PARTIAL LEAST SQUARES AS REGRESSION IN A KRYLOV SPACE
Solution key

QUESTION

A virtual-metrology model predicts the etch rate of a nitride film from the full optical emission spectrum of the plasma. Each row of the real n×p matrix X holds the spectrum of one wafer, and the vector y holds the n etch rates. The column means of X and the mean of y have been subtracted. Let r be the rank of X, and write

A = XᵀX,  s = Xᵀy,  Kₖ = span{s, As, …, Aᵏ⁻¹s},  K₀ = {0}.

Vectors carry the Euclidean norm |·|, and s ≠ 0 is assumed.

Single-response partial least squares (PLS) is defined by the following recursion. Start from X₀ = X and for a = 1, 2, … compute

wₐ = Xₐ₋₁ᵀy  (weight)
tₐ = Xₐ₋₁wₐ  (score)
pₐ = Xₐ₋₁ᵀtₐ/(tₐᵀtₐ)  (loading)
qₐ = tₐᵀy/(tₐᵀtₐ)
Xₐ = Xₐ₋₁ − tₐpₐᵀ  (deflation)

The recursion stops at the first zero weight; m is the number of nonzero weights before it. For 1 ≤ k ≤ m the fitted values are ŷₖ = q₁t₁ + … + qₖtₖ. The coefficient bₖ is the vector in span{w₁, …, wₖ} with Xbₖ = ŷₖ; part (b) proves that it exists and is unique. Rescaling wₐ by a nonzero factor leaves tₐpₐᵀ and qₐtₐ unchanged, so weights of unit length give the same fit.

(a) Show that the first k weights span Kₖ and the first k scores span XKₖ. [6 marks]
(b) Show that bₖ is the unique minimiser of |y − Xb|² over b in Kₖ. [4 marks]
(c) Show that bₖ is the k-th conjugate-gradient iterate for Ab = s started from zero. [6 marks]
(d) Show that k-component PLS fits the training data at least as closely as principal component regression (PCR) on the k components of largest variance. [5 marks]
(e) Illustrate the results for a model set of emission spectra and nitride etch rates. [4 marks]

SOLUTION

A fact used throughout

X is injective on the range of Xᵀ. Indeed, if v = Xᵀu and Xv = 0, then vᵀv = uᵀXv = 0, so v = 0. Every Kₖ lies in this range, because s = Xᵀy and Av = Xᵀ(Xv). Call this fact (F).

(a) Weights, scores and Krylov spaces

Step 1: deflation is a projection. Let Πₐ be the orthogonal projector onto span{t₁, …, tₐ}, with Π₀ = 0. The claim is that the scores are mutually orthogonal and that

Xₐ = (I − Πₐ)X.  (1)

For a = 0 this is the definition of X₀. Suppose it holds for a − 1. Then tₐ = (I − Πₐ₋₁)Xwₐ is orthogonal to t₁, …, tₐ₋₁. Inserting the loading into the deflation gives

Xₐ = (I − tₐtₐᵀ/(tₐᵀtₐ))Xₐ₋₁ = (I − tₐtₐᵀ/(tₐᵀtₐ))(I − Πₐ₋₁)X.

Since tₐᵀΠₐ₋₁ = 0, the product of the two brackets is I − Πₐ₋₁ − tₐtₐᵀ/(tₐᵀtₐ) = I − Πₐ. This proves (1), provided tₐ ≠ 0, which Step 2 supplies at each stage.

With (1) the weights and scores become

wₐ = Xᵀ(y − Πₐ₋₁y),  tₐ = Xwₐ − Πₐ₋₁Xwₐ.  (2)

Step 2: the spans. The claim for 0 ≤ a ≤ m is

span{w₁, …, wₐ} = Kₐ,  span{t₁, …, tₐ} = XKₐ,  dim Kₐ = a.  (3)

It holds for a = 0. Suppose it holds for a − 1, with a ≤ m, so that wₐ ≠ 0.

Membership of the weight: Πₐ₋₁y lies in XKₐ₋₁, so Πₐ₋₁y = Xv for some v in Kₐ₋₁. By (2), wₐ = s − Av, which lies in Kₐ.

Orthogonality of the weight: for every v in Kₐ₋₁ the vector Xv lies in the range of Πₐ₋₁. Therefore vᵀwₐ = (Xv)ᵀ(y − Πₐ₋₁y) = 0, and wₐ is orthogonal to Kₐ₋₁.

Thus w₁, …, wₐ are a nonzero, mutually orthogonal vectors in Kₐ. Since Kₐ is spanned by a vectors, its dimension is a and the weights span it.

The score: Πₐ₋₁Xwₐ equals Xv for some v in Kₐ₋₁, so tₐ = X(wₐ − v) lies in XKₐ. The vector wₐ − v is nonzero, because wₐ is nonzero and orthogonal to v. By (F), tₐ ≠ 0. Hence t₁, …, tₐ are a nonzero, mutually orthogonal vectors in XKₐ, whose dimension is at most a, and they span it. This completes the induction.

The weights are independent vectors in the r-dimensional range of Xᵀ, so m ≤ r.

(b) The minimisation property

The scores are orthogonal, so ŷₖ = Σ tₐ(tₐᵀy)/(tₐᵀtₐ) = Πₖy. By (3), Πₖ projects onto XKₖ. For any b in Kₖ the vector Πₖy − Xb lies in XKₖ, while y − Πₖy is orthogonal to that space. Pythagoras' theorem gives

|y − Xb|² = |y − Πₖy|² + |Πₖy − Xb|².  (4)

The first term does not depend on b. The second reaches zero for a b in Kₖ with Xb = Πₖy. Such a b exists because Πₖy lies in XKₖ, and it is unique by (F). Since Kₖ = span{w₁, …, wₖ}, it is the PLS coefficient:

bₖ = the minimiser of |y − Xb|² over b in Kₖ.  (5)

An equivalent condition will be needed in (c). A vector b in Kₖ satisfies Xb = Πₖy if and only if y − Xb is orthogonal to XKₖ, that is,

vᵀ(s − Ab) = 0 for every v in Kₖ.  (6)

Explicit formula. Collect the weights, scores and loadings as columns of W, T and P, and the numbers qₐ in the vector q. Summing the deflations gives X = TPᵀ + Xₖ. By (1), XₖW = (I − Πₖ)XW = 0, because the columns of XW lie in XKₖ. So XW = TPᵀW. The left side has rank k by (F), which makes the k×k matrix PᵀW invertible. Hence T = XW(PᵀW)⁻¹, and ŷₖ = Tq yields

bₖ = W(PᵀW)⁻¹q.  (7)

(c) The conjugate-gradient iterate

The conjugate-gradient recursion for Ab = s starts from h₀ = 0, g₀ = d₀ = s and reads

αⱼ = gⱼᵀgⱼ/(dⱼᵀAdⱼ)
hⱼ₊₁ = hⱼ + αⱼdⱼ
gⱼ₊₁ = gⱼ − αⱼAdⱼ
βⱼ = gⱼ₊₁ᵀgⱼ₊₁/(gⱼᵀgⱼ)
dⱼ₊₁ = gⱼ₊₁ + βⱼdⱼ

Adding up the updates gives gⱼ = s − Ahⱼ for every j reached.

Induction hypothesis for an index j < m: the vectors g₀, …, gⱼ are nonzero and mutually orthogonal; dᵢᵀAdₗ = 0 for i ≠ l up to j; and both g₀, …, gⱼ and d₀, …, dⱼ span Kⱼ₊₁. For j = 0 this holds because s ≠ 0.

The step length is defined. The vector dⱼ is nonzero, since d₀, …, dⱼ span a space of dimension j + 1. It lies in the range of Xᵀ, so dⱼᵀAdⱼ = |Xdⱼ|² > 0 by (F). Thus αⱼ > 0.

Orthogonality of gⱼ₊₁. For i < j,

gᵢᵀgⱼ₊₁ = gᵢᵀgⱼ − αⱼgᵢᵀAdⱼ = 0,

because gᵢ is a combination of d₀, …, dᵢ. For i = j, write gⱼ = dⱼ − βⱼ₋₁dⱼ₋₁ (or g₀ = d₀). Conjugacy gives gⱼᵀAdⱼ = dⱼᵀAdⱼ, so

gⱼᵀgⱼ₊₁ = gⱼᵀgⱼ − αⱼdⱼᵀAdⱼ = 0.

Identification with PLS. The iterate hⱼ₊₁ is a combination of d₀, …, dⱼ and lies in Kⱼ₊₁. Its residual gⱼ₊₁ = s − Ahⱼ₊₁ is orthogonal to g₀, …, gⱼ, hence to Kⱼ₊₁. This is condition (6) with k = j + 1, so

hⱼ₊₁ = bⱼ₊₁.  (8)

It follows with (2) that

gⱼ₊₁ = Xᵀ(y − Xbⱼ₊₁) = Xᵀ(y − Πⱼ₊₁y) = wⱼ₊₂.  (9)

The conjugate-gradient residual is therefore the next unnormalised PLS weight, and both recursions stop together.

Completing the induction when j + 1 < m. By (9), gⱼ₊₁ = wⱼ₊₂ ≠ 0. For conjugacy use Adᵢ = (gᵢ − gᵢ₊₁)/αᵢ. For i < j,

dᵢᵀAdⱼ₊₁ = (gᵢ − gᵢ₊₁)ᵀgⱼ₊₁/αᵢ + βⱼdᵢᵀAdⱼ = 0.

For i = j, with dⱼᵀAdⱼ = gⱼᵀgⱼ/αⱼ,

dⱼᵀAdⱼ₊₁ = −gⱼ₊₁ᵀgⱼ₊₁/αⱼ + βⱼgⱼᵀgⱼ/αⱼ = 0

by the definition of βⱼ. Finally, gⱼ₊₁ = gⱼ − αⱼAdⱼ lies in Kⱼ₊₂. The j + 2 nonzero orthogonal vectors g₀, …, gⱼ₊₁ span this space, and replacing gⱼ₊₁ by dⱼ₊₁ = gⱼ₊₁ + βⱼdⱼ leaves the span unchanged. The hypothesis holds for j + 1, and (8) gives hₖ = bₖ for 1 ≤ k ≤ m.

(d) Comparison with principal component regression

The PCR coefficient need not lie in Kₖ, so (5) alone does not settle the comparison. Residual polynomials do.

Take the singular value decomposition X = Σ σᵢuᵢvᵢᵀ, i = 1, …, r, with σ₁ ≥ … ≥ σᵣ > 0. Put λᵢ = σᵢ² and cᵢ = uᵢᵀy, and let y⊥ = y − Σcᵢuᵢ.

PLS residual. From s = Σσᵢcᵢvᵢ follows XAʲs = Σλᵢʲ⁺¹cᵢuᵢ. A vector b in Kₖ has the form b = ψ(A)s with a polynomial ψ of degree at most k − 1, so

y − Xb = y⊥ + Σ φ(λᵢ)cᵢuᵢ,  φ(λ) = 1 − λψ(λ).

As ψ varies, φ runs through all polynomials of degree at most k with φ(0) = 1. With (5),

|y − Xbₖ|² = |y⊥|² + min over φ of Σ φ(λᵢ)²cᵢ².  (10)

PCR residual. PCR regresses y on the scores Xvᵢ = σᵢuᵢ for i = 1, …, k, and so removes the components of y along u₁, …, uₖ:

RSS(PCR, k) = |y⊥|² + Σ cᵢ², summed over i = k + 1, …, r.  (11)

Comparison. Insert into (10) the trial polynomial

φ*(λ) = (1 − λ/λ₁)(1 − λ/λ₂)…(1 − λ/λₖ).  (12)

Its degree is k and φ*(0) = 1, so it is admissible. It vanishes at λ₁, …, λₖ. For i > k we have 0 < λᵢ ≤ λₖ ≤ … ≤ λ₁, so each factor lies between 0 and 1, with 1 excluded, and 0 ≤ φ*(λᵢ) < 1. Therefore

|y − Xbₖ|² ≤ |y⊥|² + Σ φ*(λᵢ)²cᵢ² ≤ |y⊥|² + Σ cᵢ² = RSS(PCR, k),  (13)

both sums running over i > k. This is the required result for 1 ≤ k ≤ m.

The inequality is strict for k < m. If cᵢ were zero for all i > k, every Aʲs would lie in span{v₁, …, vₖ}, and Kₘ could not have dimension m > k. So some cᵢ with i > k is nonzero, and the second inequality in (13) is strict.

(e) Numerical illustration

Model system. Eight wafers give spectra of 60 channels, numbered ν = 0, 1, 2, …. Three overlapping emission bands vary independently between a low and a high level. The assumed band centres are channels 20, 28 and 36; the assumed Gaussian width parameter is ω = 4.0 channels. A band with centre ν₀ has the profile exp(−(ν − ν₀)²/(2ω²)). The assumed half-differences between high and low level are κ₁ = 0.3, κ₂ = 0.2 and κ₃ = 0.1 in units of a reference intensity. The made-up etch-rate readings are:

Wafer | band 1 | band 2 | band 3 | rate in nm/min
1 | − | − | − | 53.8
2 | + | − | − | 54.1
3 | − | + | − | 57.6
4 | + | + | − | 58.9
5 | − | − | + | 61.2
6 | + | − | + | 62.9
7 | − | + | + | 65.3
8 | + | + | + | 66.4

The mean rate is 60.025 nm/min. After its subtraction, yᵀy = 159.115 (nm/min)².

Reduction to three dimensions. Let S be the 8×3 matrix of signs ±1, D = diag(κ₁, κ₂, κ₃), and F the matrix whose three rows are the band profiles. The centred spectra are X = SDF, because each column of S sums to zero. The columns of S are orthogonal with squared length 8, so Q = S/√8 has orthonormal columns and

XXᵀ = QHQᵀ,  H = 8DFFᵀD.

The entries of the symmetric matrix H are

H₁₁ = 5.1047, H₂₂ = 2.2687, H₃₃ = 0.56719,
H₁₂ = 1.2519, H₂₃ = 0.41731, H₁₃ = 0.031165.

Its eigenvalues are λ₁ = 5.585, λ₂ = 1.902 and λ₃ = 0.4538. All are positive, so r = 3. The vector z = Qᵀy has the components 1.5556, 5.7276 and 11.102 nm/min.

PLS from moments. Since XAʲ⁻¹s = (XXᵀ)ʲy, the inner products needed for (5) are the moments μⱼ = yᵀ(XXᵀ)ʲy = zᵀHʲz. In (nm/min)² they are

μ₁ = 233.1375, μ₂ = 698.4106, μ₃ = 3041.018, μ₄ = 15479.19.

For k = 1, minimising |y − θXs|² gives θ = μ₁/μ₂ = 0.3338, which is also the first conjugate-gradient step length α₀, and the residual sum of squares yᵀy − μ₁²/μ₂.

For k = 2, put b = θ₁s + θ₂As. The normal equations are

μ₂θ₁ + μ₃θ₂ = μ₁,  μ₃θ₁ + μ₄θ₂ = μ₂.

Their solution is

θ₁ = (μ₁μ₄ − μ₂μ₃)/(μ₂μ₄ − μ₃²) = 0.9500,
θ₂ = (μ₂² − μ₁μ₃)/(μ₂μ₄ − μ₃²) = −0.1415,

and the residual sum of squares is yᵀy − θ₁μ₁ − θ₂μ₂.

For k = 3, the third PLS weight is nonzero, so m = r = 3 and K₃ is the whole range of Xᵀ. PLS and PCR then both give the full least-squares residual |y⊥|² = yᵀy − zᵀz.

PCR. With the unit eigenvectors eᵢ of H, uᵢ = Qeᵢ and cᵢ = eᵢᵀz. The squares are c₁² = 15.13, c₂² = 57.70 and c₃² = 85.64 (nm/min)². Equation (11) gives the PCR column below.

Training residual sums of squares in (nm/min)²:

k | PLS | PCR
1 | 81.29 | 144.0
2 | 36.47 | 86.28
3 | 0.6450 | 0.6450

For k = 2 the trial polynomial (12) gives |y⊥|² + (1 − λ₃/λ₁)²(1 − λ₃/λ₂)²c₃² = 42.55 (nm/min)². This value lies between the PLS and PCR entries, as (13) requires.

Compared with the trial polynomial φ*, the minimising PLS polynomial φ(λ) = 1 − θ₁λ − θ₂λ² is closer to zero at λ₃, 0.598 against 0.700, but does not vanish at λ₁ and λ₂. Both are plotted against λ for k = 2, with θ₁ = 0.9500, θ₂ = −0.1415 and the eigenvalues of H held at their values for the model system.

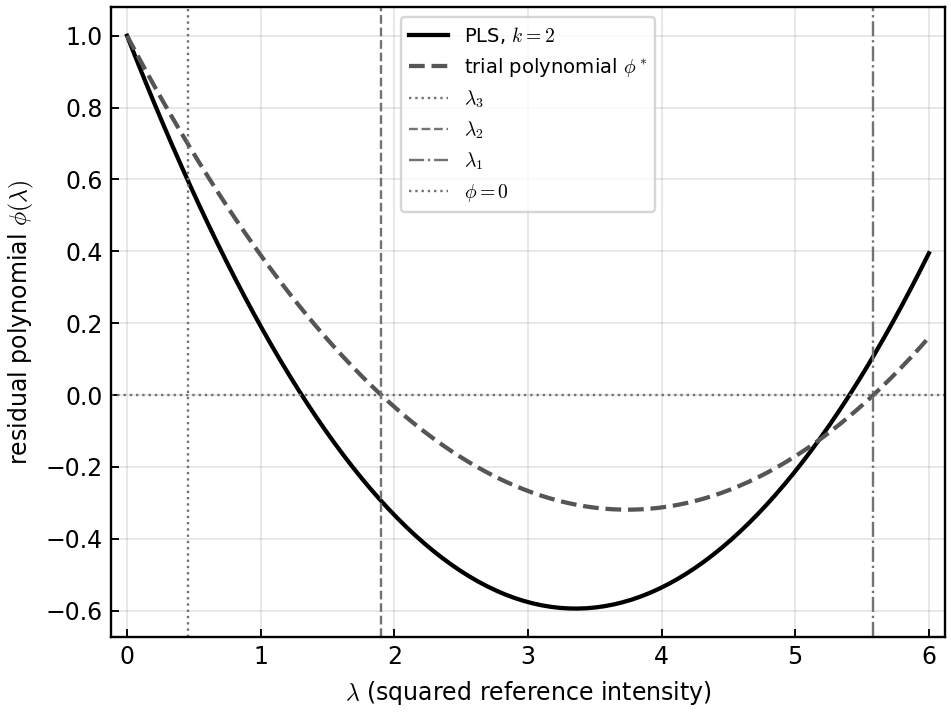

Two conjugate-gradient steps, with α₀ = 0.3338, β₀ = 0.4535 and α₁ = 0.4239, reproduce the two-component PLS coefficient. Its root-mean-square training residual, √(RSS/8), is 2.14 nm/min, against 3.28 nm/min for two-component PCR. These values belong to the model system.